# Normal polarization and strain at a 180° ferroelectric wall

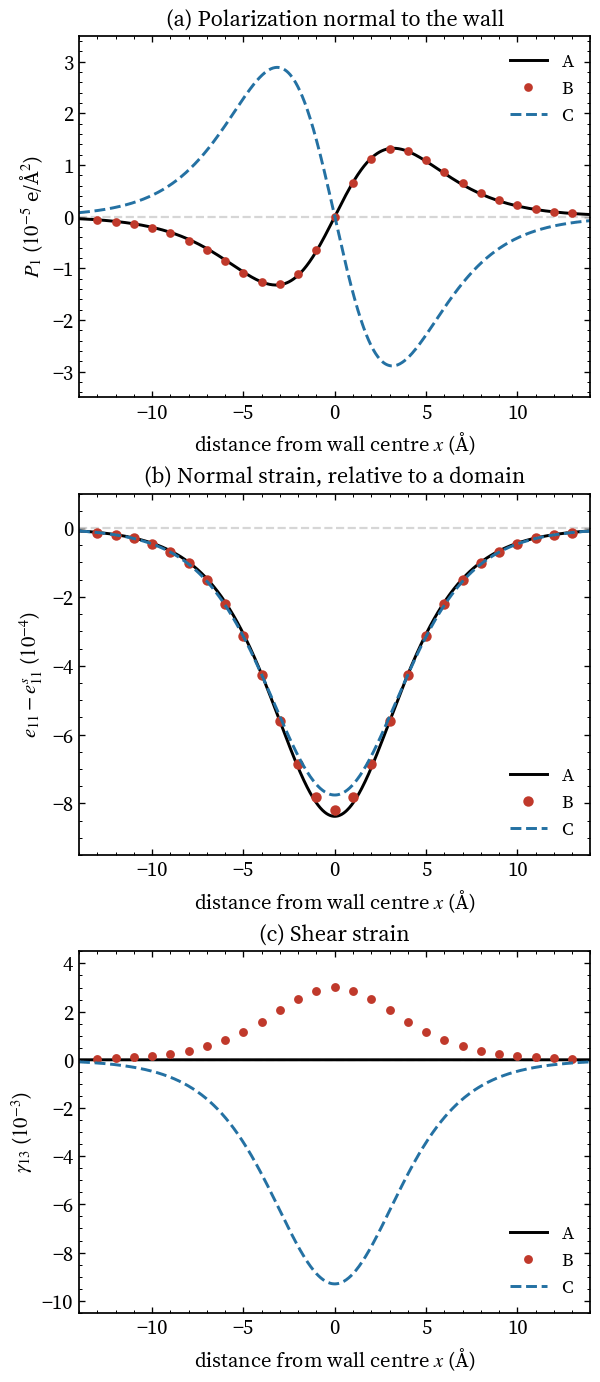

**What is drawn**

Three panels are stacked vertically. Each has the distance $x$ from the wall centre on its horizontal axis, from −14 to 14 Å. Black solid lines are labelled A, red dots B and blue dashed lines C.

The curves come from a continuum model of a perovskite-like ferroelectric with round parameters, not those of a particular material. Across the wall, the main polarization $P_3$, parallel to the wall plane, reverses from $-P_0$ to $P_0$. The three cases differ in their flexoelectric coefficients: $f_{11}$ couples the normal polarization $P_1$ to the gradient of the normal strain $e_{11}$, and $f_{44}$ couples $P_3$ to the gradient of the shear $\gamma_{13}$.

- A: $f_{11}=3$ V, $f_{44}=0$
- B: $f_{11}=0$, with $f_{44}$ to be worked out below
- C: $f_{11}=3$ V, $f_{44}=1$ V

**Panel (a), top: normal polarization.** The vertical scale runs from −3.5 to 3.5, in units of $10^{-5}\ e/\text{Å}^2$. All three cases pass through zero at the centre and are odd about it. The black line has a trough of about −1.3 near $x=-3$ Å and an equal peak near $+3$ Å, then decays almost to zero at the edges. The red dots lie on it all the way across. The blue curve has the opposite sign and is more than twice as tall: about +2.9 on the left and −2.9 on the right.

**Panel (b), middle: normal strain relative to a domain.** The scale is in units of $10^{-4}$. All three cases form one symmetric well, about −8 deep at the centre and nearly closed at the edges. They separate visibly only near the bottom, where black is deepest, red slightly shallower and blue shallowest.

**Panel (c), bottom: shear strain.** The scale is in units of $10^{-3}$. Here the cases part completely. Black is flat at zero on this scale. Red forms a symmetric hump reaching about +3.0 at the centre. Blue forms a symmetric well reaching about −9.3.

**What it means**

Cases A and B are two explanations of the same normal polarization. In A, electrostriction makes $e_{11}$ vary through the wall, and its gradient drives $P_1$. In B, the changing $P_3$ produces a shear, which drives $P_1$ through electrostriction. Both sources are proportional to the derivative of $P_3^2$, so they have the same odd shape. A measured $P_1(x)$, however precise its sign and zero crossing, would fix only their combined strength.

The missing coefficient of B can be found in two ways. The first uses panel (a). C contains A's normal-strain source plus the shear source for $f_{44}=1$ V. At the right-hand extremum, the shear source therefore contributes about $-2.9-1.3=-4.2$. B needs +1.3 from shear alone, so

$$f_{44}\approx-\frac{1.3}{4.2}\ \text{V}\approx-0.31\ \text{V}.$$

The second uses panel (c), where the central shear is nearly proportional to $f_{44}$:

$$f_{44}\approx\frac{3.0}{-9.3}\ \text{V}\approx-0.32\ \text{V}.$$

The small difference is within what this estimate allows, since it ignores slight changes in wall width and gradient stiffness. The shear in panel (c) thus accounts for essentially all of B's polarization.

The bottom of panel (b) carries a weaker signature. Flexoelectricity adds a strain proportional to $-f_{11}\,dP_1/dx$. At the centre, A's rising polarization deepens the well and C's falling polarization makes it shallower. B has no such term and lies between them. But A and B differ there by only about 2%, so using this depth would require the electrostrictive and elastic constants to better than that.

**A calculation that separates the explanations**

Take a wall model in which polarization and strain are separate variables. Give B the $f_{44}\approx-0.32$ V read from the figure, and relax each case three times:

1. with all strains free;
2. with $\gamma_{13}$ held at zero everywhere and $e_{11}$ free;
3. with $e_{11}$ held at its domain value everywhere and $\gamma_{13}$ free.

Each clamp removes one source. The heights in panel (a) then predict the extremum of $P_1$ on the right of the wall, in $10^{-5}\ e/\text{Å}^2$:

| Case | Strains free | $\gamma_{13}$ clamped | $e_{11}$ clamped |
|---|---|---|---|
| A | +1.3 | about +1.3 | 0 |
| B | +1.3 | 0 | about +1.3 |
| C | −2.9 | about +1.3 | about −4 |

The A and B rows exchange their outcomes, so the decision rests on a signal's presence or absence. C gives a further check: removing the shear should turn the blue curve into the black one, and clamping $e_{11}$ should leave roughly the −4.2 found by subtraction.

Use static energy minimisation. At room temperature, the fluctuation of $P_1$ in one cell is more than a hundred times the peak sought.

**A structural counterpart**

The area under a curve in panel (c) is the offset of one domain against the other along the polar axis. The hump has nearly the form $\mathrm{sech}^2(x/w)$, with $w\approx4.7$ Å for B, so its area is

$$2w\,\gamma_{13}(0)\approx2\times4.7\ \text{Å}\times3.0\times10^{-3}\approx0.028\ \text{Å}.$$

Explanation A predicts practically no offset. To test this with atomic positions, define the lattice displacement exactly as in the calculation or measurement that supplies the material's $f_{44}$. Reversing $P_3$ also moves the sublattices against each other, and an offset read from one sublattice alone would mix that motion with the shear.